# The Maxwell capacitance matrix of a wire bundle: signs and diagonal dominance

**Premises.** Wires $1,\dots,n$ are equipotential conductors. They lie inside a closed reference conductor 0, held at zero potential. The dielectric region $\Omega$ between the conductors is bounded, and its whole boundary is conductor surface. The permittivity $\varepsilon(\mathbf r)$ is a scalar, independent of the field, constant within each layer and positive. There is no free charge in the dielectric or on its interfaces. Every wire borders a connected part of $\Omega$ that also borders another conductor. All surfaces are regular enough for the divergence theorem.

**Conventions.** The matrix is defined by $Q_i=\sum_j C_{ij}V_j$. The basis potential $\varphi_j$ is 1 on wire $j$ and 0 on all other conductors, and it obeys $\nabla\cdot(\varepsilon\nabla\varphi_j)=0$. Write

$$\langle u,v\rangle=\int_\Omega \varepsilon\,\nabla u\cdot\nabla v\,dV,\qquad E[u]=\langle u,u\rangle .$$

For a potential $u$, $E[u]$ is twice the field energy. A function is called admissible if it is continuous, has finite $E$, is constant on each wire and vanishes on the reference.

## Problem 1: the matrix as an energy form

Show that $C_{ij}=\langle\varphi_i,\varphi_j\rangle$. Deduce that $C$ is symmetric and $C_{ii}>0$.

**Solution.** Let $\mathbf n$ point from a conductor into the dielectric. With wire $j$ at unit potential and the others grounded, the surface charge density is $-\varepsilon\,\partial\varphi_j/\partial n$, so

$$C_{kj}=-\oint_{S_k}\varepsilon\,\frac{\partial\varphi_j}{\partial n}\,dS .$$

Take an admissible $u$ with value $u_k$ on wire $k$. Apply the divergence theorem to $u\,\varepsilon\nabla\varphi_j$ in each layer and add. The interface terms cancel, because $u$ and the normal component of $\varepsilon\nabla\varphi_j$ are continuous. The reference contributes nothing, because $u=0$ there. What remains is

$$\langle u,\varphi_j\rangle=\sum_k u_k C_{kj}. \tag{1}$$

The choice $u=\varphi_i$ gives $C_{ij}=\langle\varphi_i,\varphi_j\rangle$, which is symmetric in $i$ and $j$.

If $C_{ii}=E[\varphi_i]$ were zero, $\varphi_i$ would be constant in each connected part of $\Omega$. One such part borders wire $i$, where $\varphi_i=1$, and another conductor, where $\varphi_i=0$. This is a contradiction, so $C_{ii}>0$.

## Problem 2: the minimum principle

Let $u$ be admissible with values $V_k$ on the wires. Show that

$$E[u]\ \ge\ \sum_{ij}V_iC_{ij}V_j. \tag{2}$$

**Solution.** Put $\varphi=\sum_kV_k\varphi_k$ and $w=u-\varphi$. Then $w$ vanishes on every conductor, and (1) gives $\langle w,\varphi\rangle=0$. Hence $E[u]=E[\varphi]+E[w]\ge E[\varphi]$. By Problem 1, $E[\varphi]$ is the right side of (2).

## Problem 3: off-diagonal elements

Show that $C_{ij}\le0$ for $i\ne j$.

**Solution.** Let $f=\varphi_i-\varphi_j$. Its values are $+1$ on wire $i$, $-1$ on wire $j$ and 0 on the other conductors. Its energy form is

$$E[f]=C_{ii}+C_{jj}-2C_{ij}.$$

The function $|f|$ is admissible, with value $+1$ on both wires. Its gradient has the same magnitude as that of $f$ almost everywhere, so $E[|f|]=E[f]$. Applying (2) to $|f|$ gives

$$C_{ii}+C_{jj}+2C_{ij}\ \le\ E[|f|]=C_{ii}+C_{jj}-2C_{ij}.$$

Therefore $4C_{ij}\le0$.

## Problem 4: row sums

Show that $s_i=\sum_jC_{ij}\ge0$.

**Solution.** Let $u=\sum_k\varphi_k$, which is 1 on every wire. For $t>0$ let $g=u+t\varphi_i$. Since $\langle\varphi_i,u\rangle=s_i$,

$$E[g]=E[u]+2t\,s_i+t^2C_{ii}.$$

Cut $g$ off at 1, that is, take $\min(g,1)$. This function is again 1 on every wire and 0 on the reference, so (2) gives $E[u]\le E[\min(g,1)]$. The cut replaces the gradient by zero where $g>1$ and leaves it unchanged elsewhere, so $E[\min(g,1)]\le E[g]$. Together,

$$0\le 2t\,s_i+t^2C_{ii}.$$

Divide by $t$ and let $t\to0$. The result is $s_i\ge0$.

## Problem 5: what the row sum measures

Rewrite the charge law in terms of potential differences. Identify the row sum and derive diagonal dominance.

**Solution.** Substitute $V_j=V_i-(V_i-V_j)$:

$$Q_i=C_{i0}V_i+\sum_{j\ne i}|C_{ij}|\,(V_i-V_j),\qquad C_{i0}=\sum_jC_{ij}. \tag{3}$$

The row sum $C_{i0}$ is the **direct (partial) capacitance** of wire $i$ to the reference. It is the charge on wire $i$ per unit potential when all wires share one potential. The diagonal element $C_{ii}$ is the charge per unit potential when all other wires are grounded. The two are related by

$$C_{ii}=C_{i0}+\sum_{j\neq i}|C_{ij}|\ \ge\ \sum_{j\ne i}|C_{ij}| .$$

This is diagonal dominance. It is strict in row $i$ exactly when $C_{i0}>0$.

## Problem 6: a row sum that vanishes

A long wire of radius $a$ lies in a thin coaxial metal sheath of radius $b$, inside a coaxial reference cylinder of radius $c$, with $a<b<c$. The permittivity is $\varepsilon_1$ inside the sheath and $\varepsilon_2$ outside. Find $C$ per unit length, with fields that do not vary along the axis.

**Solution.** The integrals now run over the cross-section. Number the wire 1 and the sheath 2. For $a<r<b$,

$$\varphi_1=\frac{\ln(b/r)}{\ln(b/a)},\qquad \varphi_2=\frac{\ln(r/a)}{\ln(b/a)} .$$

For $b<r<c$, $\varphi_1=0$ and $\varphi_2=\ln(c/r)/\ln(c/b)$. Integrating $\varepsilon\,\varphi_i'\varphi_j'\,2\pi r$ over $r$ gives

$$C=\begin{pmatrix}k_1&-k_1\\-k_1&k_1+k_2\end{pmatrix},\qquad k_1=\frac{2\pi\varepsilon_1}{\ln(b/a)},\quad k_2=\frac{2\pi\varepsilon_2}{\ln(c/b)} .$$

The row sums are $0$ and $k_2$. The sheath screens the wire completely: its direct capacitance to the reference vanishes, although $C_{11}=k_1>0$.

## Problem 7: two crossing Al lines in SiO₂

Line 1 runs on the lower level and line 2 on the next level, at right angles. Both are rectangular equipotential boxes. Grounded planes below and above, joined by grounded side walls clear of the lines, form the reference. The oxide is modelled as a uniform dielectric of assumed relative permittivity 4. The dimensions are:

| Quantity | Line 1 | Line 2 |
|---|---|---|
| Width $w_i$ (nm) | 400 | 400 |
| Length $L_i$ (nm) | 3000 | 2000 |
| Thickness $t_i$ (nm) | 300 | 300 |

The vertical gap between the lines is $d=$ 200 nm. Line 1 is $h_b=$ 400 nm above the lower plane, and line 2 is $h_t=$ 500 nm below the upper plane. The crossing lies within both lengths.

(a) State the signs. (b) Bound the matrix from below. (c) Evaluate a column model. (d) Let line 2 float without net charge.

**Solution (a).** The premises hold, so

$$C=\begin{pmatrix}C_{10}+|C_{12}|&-|C_{12}|\\-|C_{12}|&C_{20}+|C_{12}|\end{pmatrix},\qquad C_{10},\,C_{20}\ge0 .$$

**(b)** Consider a vertical dielectric column of area $A$ and height $s$ whose ends are at $V_a$ and $V_b$. By the Cauchy–Schwarz inequality, $\int(\partial_z\varphi)^2dz\ge(V_a-V_b)^2/s$ on each vertical line. The column therefore contributes at least $\varepsilon A(V_a-V_b)^2/s$ to $E$. Five disjoint columns start or end on the lines: one between the lines at the crossing, and one below and one above each line where the other line does not block the way, counted as follows.

- Line 1 to the lower plane: area $w_1L_1$, height $h_b$.
- Line 1 to the upper plane: area $w_1(L_1-w_2)$, height $d+t_2+h_t$.
- Line 2 to the upper plane: area $w_2L_2$, height $h_t$.
- Line 2 to the lower plane: area $w_2(L_2-w_1)$, height $h_b+t_1+d$.
- Line 1 to line 2: area $w_1w_2$, height $d$.

The rest of $\Omega$ contributes a nonnegative amount. Hence for all $V_1,V_2$

$$\sum_{ij}V_iC_{ij}V_j\ \ge\ K_{10}V_1^2+K_{20}V_2^2+K_{12}(V_1-V_2)^2, \tag{4}$$

$$K_{12}=\frac{\varepsilon w_1w_2}{d},\qquad K_{10}=\varepsilon w_1\left[\frac{L_1}{h_b}+\frac{L_1-w_2}{d+t_2+h_t}\right],\qquad K_{20}=\varepsilon w_2\left[\frac{L_2}{h_t}+\frac{L_2-w_1}{h_b+t_1+d}\right].$$

Setting $(V_1,V_2)$ to $(1,0)$, $(0,1)$ and $(1,1)$ gives $C_{11}\ge K_{10}+K_{12}$, $C_{22}\ge K_{20}+K_{12}$ and $C_{10}+C_{20}\ge K_{10}+K_{20}$.

**(c)** The column model keeps the flux in these columns and takes the right side of (4) as the whole form. Its matrix has the structure in (a), with $K$ in place of the direct capacitances:

| Column model | Value (fF) |
|---|---|
| $C_{11}=K_{10}+K_{12}$ | 0.171 |
| $C_{22}=K_{20}+K_{12}$ | 0.110 |
| $C_{12}=C_{21}=-K_{12}$ | −0.0283 |
| Row sum 1, $K_{10}$ | 0.143 |
| Row sum 2, $K_{20}$ | 0.0819 |

The first two values are also lower bounds on $C_{11}$ and $C_{22}$ of the full field problem with the assumed permittivity, by (b).

**(d)** Setting $Q_2=0$ gives $V_2/V_1=|C_{12}|/C_{22}$. Diagonal dominance places this ratio between 0 and 1. The capacitance seen at line 1 is then

$$\frac{Q_1}{V_1}=C_{11}-\frac{C_{12}^2}{C_{22}}=C_{10}+|C_{12}|\left(1-\frac{|C_{12}|}{C_{22}}\right),$$

which lies between the row sum $C_{10}$ and the diagonal element $C_{11}$. In the column model $V_2/V_1=$ 0.257 and $Q_1/V_1=$ 0.164 fF, between 0.143 fF with line 2 at the potential of line 1 and 0.171 fF with line 2 grounded.

The capacitance $Q_1/V_1$ seen at line 1 in the column model is plotted against the gap $d$, with the line dimensions, $h_b=$ 400 nm, $h_t=$ 500 nm and the relative permittivity 4 held fixed. At every gap shown, the value for a floating line 2 lies between the row sum and the diagonal element. As the gap widens, the floating and grounded curves draw together.

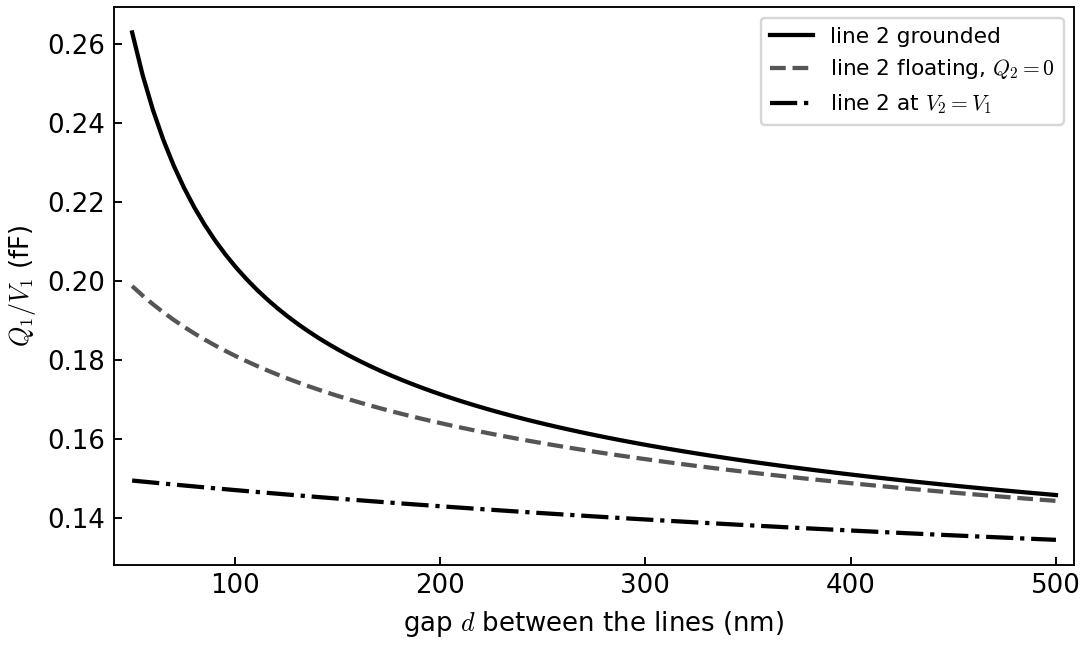

